\section*{Worked problem: the force on the proton in LiH}

\paragraph{Problem.}
A lithium nucleus ($Z_{\rm Li}=3$) lies at $z_{\rm Li}=0$ and a proton ($Z_{\rm H}=1$) at $z_{\rm H}=R=3.0\,a_0$; $a_0$ is the Bohr radius and $E_{\rm h}$ the hartree. Treat the four electrons by closed-shell Hartree--Fock theory in a minimal basis: one normalised Gaussian $\chi_m\propto\exp(-\alpha_m|\mathbf r-z_m\hat{\mathbf z}|^2)$ for each of Li $1s$, Li $2s$ and H $1s$ ($m=1,2,3$), centred on its nucleus and moving with it. The assumed exponents $\alpha_1=2.0\,a_0^{-2}$, $\alpha_2=0.05\,a_0^{-2}$ and $\alpha_3=0.25\,a_0^{-2}$ define the model to which all numbers refer.

For the pair $mn$ put $p=\alpha_m+\alpha_n$, $\mu=\alpha_m\alpha_n/p$, $d=z_m-z_n$ and $z_p=(\alpha_mz_m+\alpha_nz_n)/p$; define $q$ and $z_q$ likewise for the pair $ls$. The overlap, the core Hamiltonian and the repulsion between the densities $\chi_m\chi_n$ and $\chi_l\chi_s$ are
\begin{equation}\label{eq:lih-integrals}
\begin{aligned}
S_{mn}&=(4\mu/p)^{3/4}e^{-\mu d^2},\\
h_{mn}&=E_{\rm h}S_{mn}\Big[a_0^2\,\mu(3-2\mu d^2)-a_0\sum_{A={\rm Li,H}}Z_A\,U(p,z_p-z_A)\Big],\\
(mn|ls)&=E_{\rm h}a_0\,S_{mn}S_{ls}\,U\Big(\frac{pq}{p+q},z_p-z_q\Big),
\end{aligned}
\end{equation}
where $U(p,D)=\operatorname{erf}(\sqrt p\,D)/D$ and $U(p,0)=2\sqrt{p/\pi}$. The self-consistent density and Fock matrices are
\begin{equation}
\begin{aligned}
P&=\begin{pmatrix}
1.9718&0.0818&-0.3186\\
0.0818&0.3297&0.5954\\
-0.3186&0.5954&1.1868
\end{pmatrix},\\
F&=\begin{pmatrix}
-1.8485&-0.5426&-0.2138\\
-0.5426&-0.2387&-0.2630\\
-0.2138&-0.2630&-0.2380
\end{pmatrix}E_{\rm h}.
\end{aligned}
\end{equation}
Derive the energy gradient, find the force on the proton, and compare it with the Hellmann--Feynman force.

\paragraph{Solution.}
The real coefficient vectors $C_i$ of the two occupied orbitals obey $FC_i=\varepsilon_iSC_i$ and $C_i^TSC_j=\delta_{ij}$, and $P=2\sum_iC_iC_i^T$. With $F=h+G$ and $V_{\rm nn}=3E_{\rm h}a_0/R$,
\begin{equation}
\begin{aligned}
E&=\operatorname{tr}(Ph)+\tfrac12\operatorname{tr}(PG)+V_{\rm nn},\\
G_{mn}&=\sum_{ls}P_{ls}\big[(mn|ls)-\tfrac12(ml|ns)\big].
\end{aligned}
\end{equation}
Let a prime denote $d/dR$, and take the $C_i$ to be differentiable. The two-electron term is symmetric in its two factors $P$, so
\begin{equation}
E'=\operatorname{tr}(Ph')+\tfrac12\operatorname{tr}(P\tilde G)+\operatorname{tr}(FP')+V_{\rm nn}',
\end{equation}
where $\tilde G$ is $G$ built from differentiated integrals at fixed $P$. Differentiating the normalisation gives $2(C_i')^TSC_i=-C_i^TS'C_i$, whence
\begin{equation}
\operatorname{tr}(FP')=4\sum_i(C_i')^TFC_i=4\sum_i\varepsilon_i(C_i')^TSC_i=-\operatorname{tr}(WS').
\end{equation}
Here the energy-weighted density matrix is
\begin{equation}
W=2\sum_i\varepsilon_iC_iC_i^T=\tfrac12PFP,
\end{equation}
the second form following from $C_i^TFC_j=\varepsilon_i\delta_{ij}$. At self-consistency the gradient therefore needs no orbital response $C_i'$:
\begin{equation}\label{eq:lih-gradient}
\begin{aligned}
E'={}&\sum_{mn}P_{mn}h_{mn}'+\tfrac12\sum_{mnls}P_{mn}P_{ls}\big[(mn|ls)'-\tfrac12(ml|ns)'\big]\\
&-\sum_{mn}W_{mn}S_{mn}'+V_{\rm nn}'.
\end{aligned}
\end{equation}

The overlaps that vary are the two-centre ones, with $S_{m3}'=-2\mu RS_{m3}$ for $m=1,2$. Thus
\begin{equation}
\begin{aligned}
S_{13}'&=-0.0899\,a_0^{-1},&W_{13}&=0.0594\,E_{\rm h},\\
S_{23}'&=-0.1106\,a_0^{-1},&W_{23}&=-0.1563\,E_{\rm h},
\end{aligned}
\end{equation}
and the overlap term is $-2(W_{13}S_{13}'+W_{23}S_{23}')=-0.0239\,E_{\rm h}/a_0$.

Differentiating Eq.~\eqref{eq:lih-integrals} with $z_3'=z_{\rm H}'=1$ and $\partial_DU=[2\sqrt{p/\pi}\,e^{-pD^2}-U]/D$, which tends to zero at $D=0$, gives
\begin{equation}
\begin{aligned}
h'&=\begin{pmatrix}
0.1111&0.0190&0.4598\\
0.0190&0.0428&0.3028\\
0.4598&0.3028&0.3236
\end{pmatrix}\frac{E_{\rm h}}{a_0},\\
\tilde G&=\begin{pmatrix}
-0.1659&-0.0156&-0.1719\\
-0.0156&-0.0249&-0.2032\\
-0.1719&-0.2032&-0.2205
\end{pmatrix}\frac{E_{\rm h}}{a_0}.
\end{aligned}
\end{equation}
With $V_{\rm nn}'=-3E_{\rm h}a_0/R^2$, the four terms of Eq.~\eqref{eq:lih-gradient}, added before rounding, yield
\begin{equation}
\begin{aligned}
E'&=\big[0.6879+(-0.3661)+(-0.0239)+(-0.3333)\big]\,E_{\rm h}/a_0\\
&=-0.0354\,E_{\rm h}/a_0.
\end{aligned}
\end{equation}
The central difference of self-consistent energies at $R\pm0.001\,a_0$ confirms this, giving $-0.0354\,E_{\rm h}/a_0$. The force on the proton, $f_z=-E'=1.82$~eV/\AA, points away from lithium.

The Hellmann--Feynman force follows from moving the proton with $P$ and the basis held fixed:
\begin{equation}
f_z^{(0)}=-E_{\rm h}a_0\sum_{mn}P_{mn}S_{mn}\,\partial_DU(p,D)\big|_{D=z_p-R}-V_{\rm nn}'=0.0719\,\frac{E_{\rm h}}{a_0}.
\end{equation}
It is 2.0 times $f_z$. The difference $f_z-f_z^{(0)}=-0.0366\,E_{\rm h}/a_0$ is the Pulay force, which arises because $\chi_3$ moves with the proton.

Moving the proton with $P$ and the basis held fixed at their values for $R=3.0\,a_0$ changes the energy as plotted against $z_{\rm H}$, and the tangent to this curve at $z_{\rm H}=R$ has the slope $-f_z^{(0)}=-0.0719\,E_{\rm h}/a_0$. The other straight line is the tangent to the self-consistent energy, for which $\chi_3$ follows the proton, with the slope $E'=-0.0354\,E_{\rm h}/a_0$. Both fall as the proton moves away from lithium, but the Hellmann--Feynman tangent is 2.0 times as steep; the Pulay force accounts for the difference in slope.

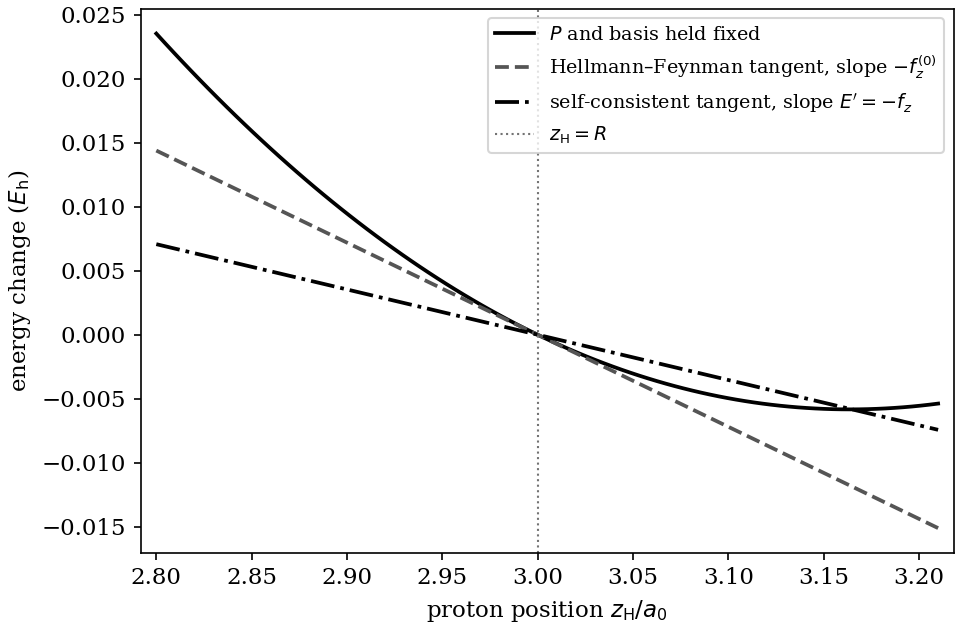

